# Water in silica: why the diffusivity follows the hydroxyl content

Dear colleague,

A hydroxyl profile in steam-treated silica can be traced to one mobile species, the water molecule, and one reaction that immobilises it:

$$\mathrm{H_2O + Si{-}O{-}Si \rightleftharpoons 2\,SiOH}.$$

The six problems below lead from this reaction to the effective diffusivity, and then to a profile for your steam exposure.

**Conventions and premises.** $C$ is the number of dissolved water molecules per volume, and $S$ is the number of hydroxyl groups per volume. Hydroxyl groups do not move; molecules move with constant diffusivity $D_w$. The reaction is in local equilibrium, with the constant concentration of bridging oxygen absorbed into $K$:

$$S^2 = KC .$$

Thus $K$ has the unit of a concentration. Temperature is uniform, and transport runs along $x$.

## Problem 1: What does the steam fix at the surface?

Steam is an ideal gas of pressure $p$ and temperature $T$. The molecular concentration just inside the glass is $\alpha$ times the number density of the gas, with constant $\alpha$. Find the surface hydroxyl content $S_s$, and express the ratio $C/S$ through $S$.

**Solution.** The gas holds $p/(k_BT)$ molecules per volume, so

$$C_s=\frac{\alpha p}{k_BT},\qquad S_s=\sqrt{KC_s}=\sqrt{\frac{K\alpha p}{k_BT}} .$$

At fixed temperature the surface hydroxyl content grows as $p^{1/2}$. Dividing $C=S^2/K$ by $S$ gives

$$\frac{C}{S}=\frac{S}{K}.$$

The condition $S\gg C$ is therefore the same as $S\ll K$.

## Problem 2: How does the total water diffuse?

Let $W$ be the total water content, counted in molecules. Write its conservation law and find the diffusivity $D_W$ defined by (flux of water) $=-D_W\,\partial W/\partial x$.

**Solution.** Two hydroxyl groups hold one water molecule, hence

$$W=C+\frac S2=\frac{S^2}{K}+\frac S2 .$$

The reaction moves water between the two forms and leaves $W$ unchanged. Transport is molecular, so

$$\frac{\partial W}{\partial t}=\frac{\partial}{\partial x}\left(D_w\frac{\partial C}{\partial x}\right).$$

Since $C$ and $W$ are both functions of $S$, the chain rule gives

$$D_W=D_w\frac{dC/dS}{dW/dS}
=D_w\frac{2S/K}{1/2+2S/K}
=\frac{4D_wS}{K+4S}.$$

## Problem 3: Which equation does the hydroxyl content obey?

Take $S\ll K$ and reduce the conservation law to an equation for $S$ alone.

**Solution.** The left side of the conservation law is

$$\frac{\partial W}{\partial t}=\left(\frac12+\frac{2S}{K}\right)\frac{\partial S}{\partial t}.$$

For $S\ll K$ the second term in the bracket is dropped against the first. On the right side, $\partial C/\partial x=(2S/K)\,\partial S/\partial x$. Multiplication by 2 gives

$$\boxed{\frac{\partial S}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial S}{\partial x}\right),\qquad D_{\rm eff}=\frac{4D_wS}{K}}$$

One factor 2 comes from counting two hydroxyl groups per molecule, the other from differentiating $S^2$. With $D_w$ and $K$ constant, the effective diffusivity is proportional to the local hydroxyl content.

The result of Problem 2 also supplies the size of the correction:

$$\frac{D_{\rm eff}}{D_W}=1+\frac{4S}{K}.$$

## Problem 4: Does a steady plate give the right water flux?

A plate of thickness $L$ has $S=S_s$ at $x=0$ and $S=0$ at $x=L$. Find the steady profile and compare the flux with that of the molecules.

**Solution.** The hydroxyl-equivalent flux $j$ is independent of $x$:

$$j=-\frac{4D_wS}{K}\frac{dS}{dx}=-\frac{2D_w}{K}\frac{d(S^2)}{dx}.$$

Thus $S^2$ falls linearly, and the boundary values give

$$S=S_s\sqrt{1-\frac xL},\qquad j=\frac{2D_wS_s^2}{KL}.$$

Each molecule counts as two hydroxyl groups. The molecular flux is therefore $j/2=D_wS_s^2/(KL)=D_wC_s/L$, which is Fick's law for the molecules and confirms the factor 4.

The mean hydroxyl content of the plate is $2S_s/3$. A constant diffusivity would give a straight profile with mean $S_s/2$.

## Problem 5: How does water enter dry glass?

A thick, initially dry glass occupies $x>0$. From $t=0$ on, its surface is held at $S_s$. Find the depth of the hydroxyl front from a fourth-order series, and the dependence of depth and uptake on pressure.

**Solution.** Let $D_s=4D_wS_s/K$ be the effective diffusivity at the surface. Insert

$$S=S_sf(\eta),\qquad \eta=\frac{x}{\sqrt{D_st}}$$

into the hydroxyl equation. Time and depth combine into $\eta$:

$$(ff')'+\frac{\eta}{2}f'=0,\qquad f(0)=1 .$$

Because the diffusivity vanishes with $S$, we can seek a profile that reaches zero at a finite $\eta=a$ and stays zero beyond. Put $u=1-\eta/a$ and $f=a^2\varphi(u)$. The equation becomes

$$(\varphi^2)''=(1-u)\varphi',\qquad \varphi(0)=0,$$

where primes on $\varphi$ denote derivatives with respect to $u$. Matching powers of $u$, with a nonzero first coefficient, gives through fourth order

$$\varphi(u)\simeq\frac u2-\frac{u^2}{8}+\frac{u^3}{144}+\frac{u^4}{1152}.$$

At the front $\varphi$ vanishes while $\varphi'$ stays finite, so the flux vanishes too and joins the dry region continuously. The surface condition $f(0)=a^2\varphi(1)=1$ fixes

$$a=\frac{1}{\sqrt{\varphi(1)}},$$

which is $a\simeq$ 1.62.

A moment balance checks the truncation. Multiply the equation for $f$ by $\eta$ and integrate by parts from 0 to $a$. The boundary terms vanish, leaving

$$\int_0^a\eta f\,d\eta=\frac12 .$$

The fourth-order series gives 0.5001 for this integral.

The front depth and the hydroxyl uptake per area are

$$x_f=a\sqrt{D_st},\qquad M=\int_0^{x_f}S\,dx=bS_s\sqrt{D_st},\qquad b=\int_0^af\,d\eta ,$$

with $b\simeq$ 0.888 from the same series. Since $D_s\propto S_s\propto p^{1/2}$, at fixed time and temperature

$$x_f\propto p^{1/4},\qquad M\propto p^{3/4}.$$

## Problem 6: What happens in your steam furnace?

Fused silica, initially dry and thick compared with the front depth, is exposed to steam at 0.5 atm and 1000 °C for 3600 s. Treat it as a model glass with these assumed parameters at that temperature:

- solubility ratio $\alpha=$ 0.07;
- equilibrium constant $K=$ 10²² $\mathrm{cm^{-3}}$;
- molecular diffusivity $D_w=$ 3 × 10⁻⁸ $\mathrm{cm^2/s}$.

Find the surface contents, the effective diffusivity, the front depth and the uptake. The numbers below belong to this model glass.

**Solution.** With 0 °C at 273.15 K, the steam contains 2.88 × 10¹⁸ molecules per $\mathrm{cm^3}$. Problem 1 then gives

- $C_s=$ 2.02 × 10¹⁷ $\mathrm{cm^{-3}}$ for molecular water;
- $S_s=$ 4.49 × 10¹⁹ $\mathrm{cm^{-3}}$ for hydroxyl groups.

Their ratio is $C_s/S_s=$ 0.00449, so the condition $S\gg C$ is met at the surface. Since $C/S=S/K$, the ratio is smaller still wherever $S<S_s$.

The surface value of the effective diffusivity is

$$D_s=\frac{4D_wS_s}{K},$$

or 5.39 × 10⁻¹⁰ $\mathrm{cm^2/s}$. It exceeds the diffusivity $D_W$ of Problem 2 by 1.80 percent, the price of dropping molecular storage at the surface.

After the stated exposure the front lies at $x_f=$ 22.5 µm. The series of Problem 5 supplies the profile behind it:

| $x/x_f$ | $S/S_s$ | $S$ ($\mathrm{cm^{-3}}$) | $D_{\rm eff}$ ($\mathrm{cm^2/s}$) |
|---|---|---|---|
| 0 | 1 | 4.49 × 10¹⁹ | 5.39 × 10⁻¹⁰ |
| 1/4 | 0.804 | 3.61 × 10¹⁹ | 4.34 × 10⁻¹⁰ |
| 1/2 | 0.574 | 2.58 × 10¹⁹ | 3.09 × 10⁻¹⁰ |
| 3/4 | 0.306 | 1.38 × 10¹⁹ | 1.65 × 10⁻¹⁰ |
| 1 | 0 | 0 | 0 |

The last two columns fall in the same proportion: this is the law $D_{\rm eff}=4D_wS/K$ at work within one sample.

The hydroxyl profile ends at a sharp front, whereas the profile for a constant diffusivity $D_s$ has a tail reaching well beyond it. Both curves show $S/S_s$ against depth after 3600 s in steam at 0.5 atm and 1000 °C, for the model glass with the same surface content $S_s$.

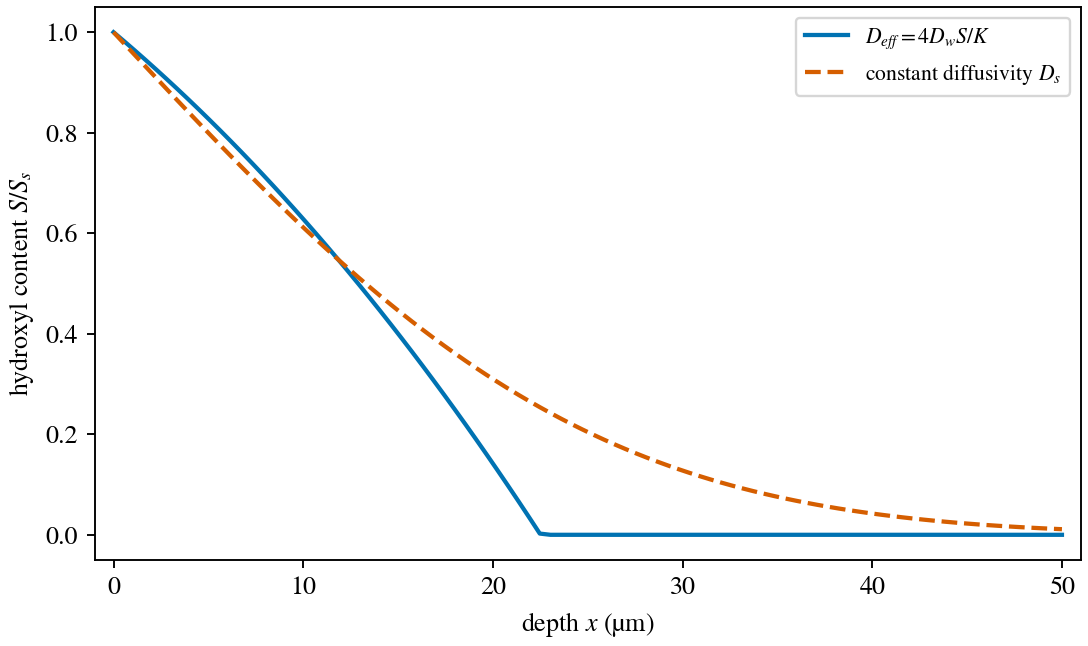

The uptake is $M=$ 5.55 × 10¹⁶ hydroxyl groups per $\mathrm{cm^2}$, equivalent to half as many water molecules.

For a second run, double the steam pressure and keep time and temperature fixed. The model predicts a front deeper by a factor 1.19 and an uptake larger by a factor 1.68. If the diffusivity were independent of $S$, the diffusion equation would be linear and the uptake proportional to $S_s$, hence to $p^{1/2}$; doubling the pressure would then raise it by a factor 1.41. The pressure exponent of the uptake therefore distinguishes the two transport laws: 3/4 for a diffusivity proportional to hydroxyl content, 1/2 for a constant one.